# The Silberstein–Applequist model of interacting point dipoles

The static polarisability $\boldsymbol\alpha$ of a molecule is the tensor that relates its induced dipole moment to a weak uniform electric field. The Silberstein–Applequist model constructs this tensor from scalar polarisabilities assigned to the atoms. Each atom responds to the applied field and to the fields of the dipoles induced on the other atoms. The field of a dipole depends on direction, so a set of isotropic atoms can have an anisotropic response.

## Premises and conventions

We use Gaussian units, in which a polarisability has the dimension of a volume. The corresponding SI polarisability is $4\pi\varepsilon_0$ times this volume. The model rests on four premises.

1. The molecule consists of $N$ sites at fixed, distinct positions $\mathbf r_i$. The sites carry no charge and no permanent multipole moment, and no charge passes between them.
2. The state of site $i$ is described by a point dipole $\boldsymbol\mu_i$ at $\mathbf r_i$. Creating this dipole costs the internal energy $|\boldsymbol\mu_i|^2/(2a_i)$, where the site polarisability $a_i$ is a positive scalar independent of the geometry.
3. The dipoles interact through the electrostatic field of point dipoles in vacuum, at every separation considered.
4. The applied field $\mathbf F$ is static and uniform, and the dipoles take the values that minimise the total energy.

For an isolated site the energy is $|\boldsymbol\mu|^2/(2a)-\boldsymbol\mu\cdot\mathbf F$, which is least at $\boldsymbol\mu=a\mathbf F$. Premise 2 therefore describes a linear, isotropic site of polarisability $a$. The molecular polarisability is defined through the total dipole,

$$
\boldsymbol\mu_{\rm tot}=\sum_i\boldsymbol\mu_i=\boldsymbol\alpha\,\mathbf F. \tag{1}
$$

## The field of a point dipole

A dipole $\boldsymbol\mu$ at the origin produces the potential $\phi=\boldsymbol\mu\cdot\mathbf r/r^3$ at $\mathbf r\neq0$. Let $k$ and $l$ label Cartesian components. Since $\partial r/\partial r_k=r_k/r$, the field is

$$
E_k=-\frac{\partial}{\partial r_k}\sum_l\frac{\mu_l r_l}{r^3}
=\sum_l\frac{3r_kr_l-r^2\delta_{kl}}{r^5}\,\mu_l .
$$

With the unit vector $\mathbf n=\mathbf r/r$ and the $3\times3$ unit matrix $\mathbf 1$, this reads

$$
\mathbf E=\mathbf T(\mathbf r)\,\boldsymbol\mu,\qquad
\mathbf T(\mathbf r)=\frac{3\,\mathbf n\mathbf n^{\mathsf T}-\mathbf 1}{r^3}. \tag{2}
$$

Equation (2) fixes our sign convention: $\mathbf T\boldsymbol\mu$ is the field itself. The tensor $\mathbf T$ is symmetric and even in $\mathbf r$. Its eigenvalue is $2/r^3$ for the direction $\mathbf n$ and $-1/r^3$ for each of the two directions perpendicular to $\mathbf n$, so its trace vanishes. At a point on its axis, a dipole produces a field parallel to itself. At the same distance in its equatorial plane, it produces an antiparallel field of half that strength.

We write $\mathbf T_{ij}=\mathbf T(\mathbf r_i-\mathbf r_j)$. The symmetry and evenness of $\mathbf T$ give $\mathbf T_{ij}=\mathbf T_{ji}=\mathbf T_{ij}^{\mathsf T}$.

## The energy and the self-consistent dipoles

The energy of dipole $i$ in the field of dipole $j$ is $-\boldsymbol\mu_i^{\mathsf T}\mathbf T_{ij}\boldsymbol\mu_j$. This expression is unchanged when $i$ and $j$ are exchanged, and it is counted once for each pair. Adding the internal energies and the coupling to the applied field gives

$$
U=\sum_i\frac{|\boldsymbol\mu_i|^2}{2a_i}
-\sum_{i<j}\boldsymbol\mu_i^{\mathsf T}\mathbf T_{ij}\boldsymbol\mu_j
-\sum_i\boldsymbol\mu_i\cdot\mathbf F. \tag{3}
$$

At a minimum the gradient of $U$ with respect to each dipole vanishes. This condition yields

$$
\boldsymbol\mu_i=a_i\Big(\mathbf F+\sum_{j\neq i}\mathbf T_{ij}\boldsymbol\mu_j\Big). \tag{4}
$$

The bracket is the local field at site $i$. It contains the other dipoles, which in turn depend on $\boldsymbol\mu_i$, so the $3N$ equations must be solved together.

Collect the dipoles in a column $\mathbf m$ of length $3N$. Define the symmetric $3N\times3N$ matrix $\mathbf A$ by its $3\times3$ blocks,

$$
\mathbf A_{ii}=\frac{\mathbf 1}{a_i},\qquad \mathbf A_{ij}=-\mathbf T_{ij}\quad(i\neq j),
$$

and let $\mathbf S$ be the $3N\times3$ matrix made of $N$ unit matrices stacked vertically. Then $\mathbf S\mathbf F$ repeats the applied field at every site, and $\mathbf S^{\mathsf T}\mathbf m$ is the total dipole. Equations (3) and (4) become

$$
U=\tfrac12\,\mathbf m^{\mathsf T}\mathbf A\mathbf m-\mathbf m^{\mathsf T}\mathbf S\mathbf F,
\qquad \mathbf A\mathbf m=\mathbf S\mathbf F. \tag{5}
$$

If $\mathbf A$ is invertible, the stationary point is $\mathbf m_0=\mathbf A^{-1}\mathbf S\mathbf F$. Completing the square gives

$$
U=\tfrac12(\mathbf m-\mathbf m_0)^{\mathsf T}\mathbf A\,(\mathbf m-\mathbf m_0)
-\tfrac12\,\mathbf F^{\mathsf T}\mathbf S^{\mathsf T}\mathbf A^{-1}\mathbf S\,\mathbf F. \tag{6}
$$

When $\mathbf A$ is positive definite, the first term is positive for every $\mathbf m\neq\mathbf m_0$, and $\mathbf m_0$ is the unique minimum. When $\mathbf A$ has a negative eigenvalue, $U$ decreases without bound along the corresponding eigenvector. When it has a zero eigenvalue, $U$ is linear or constant along that eigenvector and has no unique minimum. Premise 4 therefore determines the dipoles if and only if $\mathbf A$ is positive definite. We call such a geometry stable.

For a stable geometry, comparison of $\mathbf S^{\mathsf T}\mathbf m_0$ with Eq. (1) gives

$$
\boldsymbol\alpha=\mathbf S^{\mathsf T}\mathbf A^{-1}\mathbf S=\sum_{i,j}\,(\mathbf A^{-1})_{ij}. \tag{7}
$$

The matrix $\mathbf A^{-1}$ is called the relay matrix. Its block $(i,j)$ gives the dipole induced at site $i$ by a field applied at site $j$, with all mutual induction included. By Eq. (6) the minimum energy is $U_0=-\tfrac12\mathbf F^{\mathsf T}\boldsymbol\alpha\mathbf F$, so that

$$
\alpha_{kl}=-\frac{\partial^2U_0}{\partial F_k\,\partial F_l}.
$$

The polarisability defined by the dipole thus agrees with the one defined by the second derivative of the energy. It is symmetric and positive definite, because $\mathbf A^{-1}$ has these properties and $\mathbf S\mathbf F\neq0$ for any nonzero field.

## Two sites

Place sites $A$ and $B$ on the $z$ axis at a distance $R$. Equation (2) gives

$$
\mathbf T_{AB}=\frac{1}{R^3}\,\mathrm{diag}(-1,-1,2).
$$

This tensor is diagonal, so different Cartesian components do not couple. The six equations separate into three pairs, and $\boldsymbol\alpha=\mathrm{diag}(\alpha_\perp,\alpha_\perp,\alpha_\parallel)$. Each pair is governed by one coupling constant $t$, which takes the value

$$
t_\parallel=\frac{2}{R^3}\qquad\text{or}\qquad t_\perp=-\frac{1}{R^3}. \tag{8}
$$

Let $\mu_A$, $\mu_B$ and $F$ now denote the components along the chosen direction. Their contribution to the energy is

$$
U=\frac{\mu_A^2}{2a_A}+\frac{\mu_B^2}{2a_B}-t\,\mu_A\mu_B-F(\mu_A+\mu_B), \tag{9}
$$

and Eq. (4) reduces to

$$
\mu_A=a_A(F+t\mu_B),\qquad \mu_B=a_B(F+t\mu_A). \tag{10}
$$

Substituting the second equation into the first gives $\mu_A=a_AF+ta_Aa_BF+t^2a_Aa_B\,\mu_A$. Solving for $\mu_A$, and exchanging the labels to obtain $\mu_B$, we find

$$
\mu_A=\frac{a_A(1+ta_B)}{1-t^2a_Aa_B}\,F,\qquad
\mu_B=\frac{a_B(1+ta_A)}{1-t^2a_Aa_B}\,F. \tag{11}
$$

The sum of the two dipoles divided by $F$ is the polarisability in that direction:

$$
\alpha(t)=\frac{a_A+a_B+2t\,a_Aa_B}{1-t^2a_Aa_B}. \tag{12}
$$

Inserting the two couplings of Eq. (8) gives Silberstein's equations,

$$
\boxed{\;\alpha_\parallel=\frac{a_A+a_B+4a_Aa_B/R^3}{1-4a_Aa_B/R^6},\qquad
\alpha_\perp=\frac{a_A+a_B-2a_Aa_B/R^3}{1-a_Aa_B/R^6}\;} \tag{13}
$$

Both expressions are symmetric in the two sites, and both tend to the additive value $a_A+a_B$ as $R\to\infty$.

## Stability and the polarisation catastrophe

Equation (13) was obtained from a stationarity condition. To find where the stationary point is a minimum, we diagonalise the quadratic form (9). Introduce the collective coordinates

$$
q_\pm=\frac{1}{\sqrt2}\left(\frac{\mu_A}{\sqrt{a_A}}\pm\frac{\mu_B}{\sqrt{a_B}}\right)
$$

and the abbreviations

$$
s=t\sqrt{a_Aa_B},\qquad g_\pm=\frac{\sqrt{a_A}\pm\sqrt{a_B}}{\sqrt2}.
$$

The coordinate $q_+$ describes dipoles pointing in the same direction, and $q_-$ describes opposed dipoles. The internal energy becomes $\tfrac12(q_+^2+q_-^2)$, the interaction becomes $-\tfrac12s(q_+^2-q_-^2)$, and the total dipole becomes $g_+q_++g_-q_-$. Hence

$$
U=\tfrac12(1-s)\,q_+^2+\tfrac12(1+s)\,q_-^2-F\,(g_+q_++g_-q_-). \tag{14}
$$

The two modes are independent, with stiffnesses $1-s$ and $1+s$. Both are positive when $|s|<1$. The minimum then lies at $q_\pm=g_\pm F/(1\mp s)$, and the polarisability separates into two contributions:

$$
\alpha(t)=\frac{(\sqrt{a_A}+\sqrt{a_B})^2}{2(1-s)}+\frac{(\sqrt{a_A}-\sqrt{a_B})^2}{2(1+s)}. \tag{15}
$$

Bringing the two terms over a common denominator reproduces Eq. (12).

Define the critical distance $R_c$ by

$$
\boxed{\;R_c^6=4a_Aa_B\;} \tag{16}
$$

The two values of $s$ are then $s_\parallel=(R_c/R)^3$ and $s_\perp=-\tfrac12(R_c/R)^3$. Since $|s_\parallel|=2|s_\perp|$, the parallel direction sets the stricter condition, and the pair is stable if and only if $R>R_c$. The range of validity of Eq. (13) is therefore given by premises 1 to 4 together with $R^6>4a_Aa_B$.

As $R$ decreases towards $R_c$, the stiffness of the parallel $q_+$ mode, in which the dipoles lie head to tail, goes to zero. To first order in $R-R_c$ it equals $3(R-R_c)/R_c$. The mode couples to the field through $g_+$, which is positive, so the first term of Eq. (15) diverges:

$$
\alpha_\parallel\sim\frac{(\sqrt{a_A}+\sqrt{a_B})^2}{6}\,\frac{R_c}{R-R_c}
\qquad(R\to R_c^+). \tag{17}
$$

This divergence is the polarisation catastrophe. At $R=R_c$ the attraction between the two dipoles cancels the internal energy needed to create them. For $R<R_c$ the attraction exceeds that cost, and $U$ has no lower bound even in zero field. Where Eq. (13) returns a finite value in that region, it describes a saddle point of the energy and does not represent an equilibrium response. The denominator of $\alpha_\perp$ vanishes at $R=2^{-1/3}R_c$, which lies inside the unstable region.

### The series of mutual inductions

The same boundary appears when Eq. (10) is solved by iteration. Write

$$
\sigma=a_A+a_B,\qquad P=a_Aa_B.
$$

The applied field alone induces the dipoles $a_AF$ and $a_BF$, whose sum is $\sigma F$. The field of each of these induces a further dipole $tPF$ on the other site, which adds $2tPF$ to the total. After two transfers a dipole has returned to its own site, multiplied by $t^2P=s^2$. Summing all the steps gives

$$
\alpha(t)=\sigma+2tP+t^2P\sigma+2t^3P^2+\dots \tag{18}
$$

The even terms and the odd terms each form a geometric series of ratio $s^2$. The series converges if and only if $|s|<1$, and its sum $(\sigma+2tP)/(1-s^2)$ is Eq. (12). For two sites, the distances at which this iteration converges in all three directions are thus the stable distances.

## Mean polarisability and anisotropy

Let the field make an angle $\theta$ with the molecular axis. Its components along and across the axis are $F\cos\theta$ and $F\sin\theta$, so the minimum energy is

$$
U_0=-\tfrac12F^2\left(\alpha_\perp+\Delta\alpha\cos^2\theta\right),\qquad
\Delta\alpha=\alpha_\parallel-\alpha_\perp. \tag{19}
$$

The quantity $\Delta\alpha$ is the anisotropy. The average of $\cos^2\theta$ over uniformly distributed orientations is $1/3$, so the bracket averages to the mean polarisability

$$
\bar\alpha=\tfrac13(\alpha_\parallel+2\alpha_\perp)=\tfrac13\operatorname{tr}\boldsymbol\alpha .
$$

Put $y=1/R^3$ and $D=(1-4Py^2)(1-Py^2)$. Over this common denominator the two components in Eq. (13) are

$$
\alpha_\parallel=\frac{\sigma+4Py-\sigma Py^2-4P^2y^3}{D},\qquad
\alpha_\perp=\frac{\sigma-2Py-4\sigma Py^2+8P^2y^3}{D}.
$$

Their difference is

$$
\Delta\alpha=\frac{3Py\,(2+\sigma y-4Py^2)}{D}. \tag{20}
$$

Their weighted mean is $\bar\alpha=(\sigma-3\sigma Py^2+4P^2y^3)/D$. Subtracting $\sigma$, with $D=1-5Py^2+4P^2y^4$, leaves

$$
\bar\alpha-\sigma=\frac{2Py^2\left[\sigma(1-2Py^2)+2Py\right]}{D}. \tag{21}
$$

In the stable range $4Py^2<1$, so every factor in Eqs. (20) and (21) is positive. Two conclusions follow for any stable pair. First, $\alpha_\parallel>\alpha_\perp$, and by Eq. (19) the energy is lowest when the axis lies along the field. Second, the mean polarisability exceeds the sum of the site polarisabilities.

Expansion in powers of $y$ gives the behaviour at large separation:

$$
\Delta\alpha=\frac{6a_Aa_B}{R^3}+\frac{3a_Aa_B(a_A+a_B)}{R^6}+O(R^{-9}), \tag{22}
$$

$$
\bar\alpha=a_A+a_B+\frac{2a_Aa_B(a_A+a_B)}{R^6}+O(R^{-9}). \tag{23}
$$

The anisotropy appears at first order in the coupling, whereas the mean first changes at second order. The reason is that the first-order term of Eq. (18), written as a tensor, is $2P\,\mathbf T_{AB}$, which has zero trace.

## The derivative with respect to the distance

Let $\lambda$ be a geometrical parameter. Differentiating $\mathbf A\mathbf A^{-1}=\mathbf 1_{3N}$ gives $\partial_\lambda\mathbf A^{-1}=-\mathbf A^{-1}(\partial_\lambda\mathbf A)\mathbf A^{-1}$. The matrix $\mathbf S$ does not depend on the geometry, so Eq. (7) leads to

$$
\mathbf F^{\mathsf T}(\partial_\lambda\boldsymbol\alpha)\,\mathbf F
=-\,\mathbf m_0^{\mathsf T}(\partial_\lambda\mathbf A)\,\mathbf m_0. \tag{24}
$$

The derivative of the polarisability is thus obtained from the induced dipoles at the given geometry, without calculating their derivatives.

For two sites and one Cartesian direction, the diagonal elements of $\mathbf A$ are constant by premise 2, and both off-diagonal elements equal $-t$. Since $dt/dR=-3t/R$, Eq. (24) becomes

$$
\frac{d\alpha}{dR}=2\,\frac{\mu_A\mu_B}{F^2}\,\frac{dt}{dR}
=-\frac{6t}{R}\,\frac{\mu_A\mu_B}{F^2}. \tag{25}
$$

## Identical sites and the fit of the site polarisability

For a homonuclear diatomic molecule, set $a_A=a_B=a$ and define the dimensionless coupling $x=a/R^3$. The critical distance is $R_c=(2a)^{1/3}$, and stability requires $x<1/2$. The second term of Eq. (15) vanishes, because a uniform field does not couple to opposed dipoles of equal size. With $s_\parallel=2x$ and $s_\perp=-x$, the first term gives

$$
\alpha_\parallel=\frac{2a}{1-2x},\qquad \alpha_\perp=\frac{2a}{1+x}. \tag{26}
$$

Each site carries half of the total dipole. The local field is therefore $F/(1-2x)$ for a field along the axis and $F/(1+x)$ for a field across it. The mean and the anisotropy are

$$
\bar\alpha=\frac{2a(1-x)}{(1-2x)(1+x)},\qquad
\Delta\alpha=\frac{6ax}{(1-2x)(1+x)},\qquad
\frac{\Delta\alpha}{\bar\alpha}=\frac{3x}{1-x}. \tag{27}
$$

Inserting $\mu_A=\mu_B=\alpha F/2$ in Eq. (25) gives the derivatives at fixed $a$,

$$
\frac{d\alpha_\parallel}{dR}=-\frac{3\alpha_\parallel^2}{R^4},\qquad
\frac{d\alpha_\perp}{dR}=\frac{3\alpha_\perp^2}{2R^4}. \tag{28}
$$

Stretching the pair lowers $\alpha_\parallel$ and raises $\alpha_\perp$, and so reduces the anisotropy. At fixed $R$, the anisotropy is proportional to $x^2/(1-x-2x^2)$. Logarithmic differentiation then gives its sensitivity to the site polarisability:

$$
\frac{\partial\ln\Delta\alpha}{\partial\ln a}
=2+\frac{x+4x^2}{1-x-2x^2}=\frac{2-x}{(1-2x)(1+x)}. \tag{29}
$$

At a given distance the model has one parameter and two principal polarisabilities, so these must obey a constraint. Taking reciprocals in Eq. (26) and subtracting eliminates $a$:

$$
\frac{1}{\alpha_\perp}-\frac{1}{\alpha_\parallel}=\frac{3}{2R^3}. \tag{30}
$$

A pair of target values that violates Eq. (30) cannot be reproduced by any choice of $a$. We therefore fit $a$ to one quantity, the mean, and obtain the anisotropy as a consequence.

Let $w=\bar\alpha/R^3>0$ be prescribed. The first relation in Eq. (27) becomes $w(1-x-2x^2)=2x(1-x)$, or

$$
2(1-w)\,x^2-(2+w)\,x+w=0. \tag{31}
$$

The left side equals $w>0$ at $x=0$ and $-1/2$ at $x=1/2$. A polynomial of degree at most two that changes sign between the ends of an interval has a single root inside it. Every positive mean polarisability thus corresponds to one stable site polarisability. The discriminant is $(2+w)^2-8w(1-w)=4-4w+9w^2$, and the root is

$$
x=\frac{2w}{2+w+\sqrt{4-4w+9w^2}},\qquad a=xR^3. \tag{32}
$$

This form also holds at $w=1$, where Eq. (31) is linear. It is the stable root: the discriminant equals $(3w-2)^2+8w$, so its square root exceeds $3w-2$, the denominator exceeds $4w$, and $0<x<1/2$.

## Numerical illustration: the anisotropy of a model N₂ molecule

Represent N₂ by two identical sites, with an assumed distance $R$ of 1.1 Å and an assumed mean polarisability $\bar\alpha$ of 1.7 Å³. Both are round parameters of the model, and the results below are properties of that model.

These inputs give $w$ = 1.277. Equation (32) yields $x$ = 0.3669, so the fitted atomic polarisability is $a$ = 0.4884 Å³. The critical distance is $R_c$ = 0.992 Å. The assumed distance is 1.11 times this value, and the pair is stable.

The table compares three levels of treatment at this value of $a$: the first term of Eq. (18), its first two terms, and the self-consistent result of Eqs. (26) and (27). All entries are in Å³.

| Treatment | $\alpha_\parallel$ | $\alpha_\perp$ | $\bar\alpha$ | $\Delta\alpha$ |
|---|---|---|---|---|
| Independent sites | 0.977 | 0.977 | 0.977 | 0 |
| First order in the coupling | 1.694 | 0.618 | 0.977 | 1.075 |
| Self-consistent | 3.671 | 0.715 | 1.700 | 2.956 |

The self-consistent mean returns the value used in the fit. The local field at each site is 3.76 times the applied field in the parallel orientation and 0.732 times the applied field in the perpendicular one. The first-order term supplies 36 per cent of the anisotropy, so the higher orders of mutual induction supply the larger part.

The self-consistent polarisabilities of Eq. (26) are compared in the figure with their first-order approximations, as functions of $R$ at fixed $a$ = 0.4884 Å³. At large distances the two treatments agree and approach the additive value $2a$, with $\alpha_\parallel$ above it and $\alpha_\perp$ below. At short distances the first-order result stays close to $\alpha_\perp$ but misses the steep rise of $\alpha_\parallel$ towards its divergence at $R_c$ = 0.992 Å, just to the left of the plotted range.

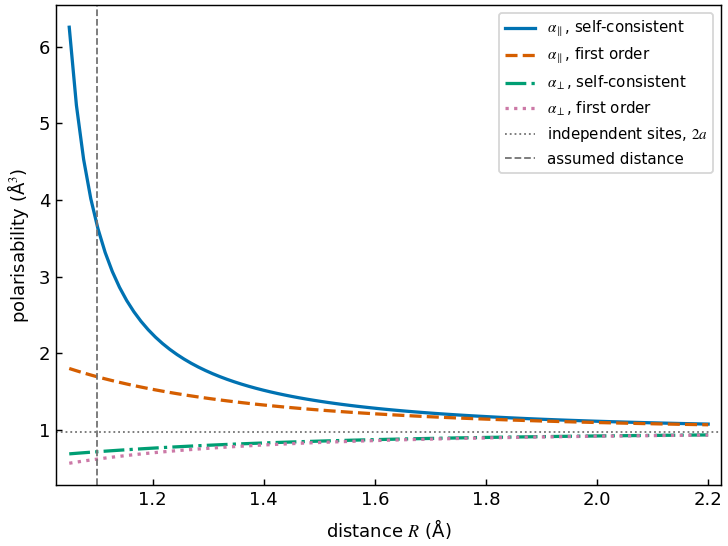

By Eq. (29), a small relative change in $a$ produces a relative change in $\Delta\alpha$ that is 4.49 times as large. By Eq. (28), the derivative $d\Delta\alpha/dR$ at fixed $a$ is −28.1 Å².

The fit has to include the interaction. The additive assignment $a=\bar\alpha/2$ = 0.85 Å³ would move the critical distance to 1.19 Å, which exceeds the assumed distance, and the energy would have no minimum. With the fitted value, the two isotropic sites form a stable pair whose anisotropy is $\Delta\alpha$ = 2.96 Å³, or 1.74 times the mean polarisability.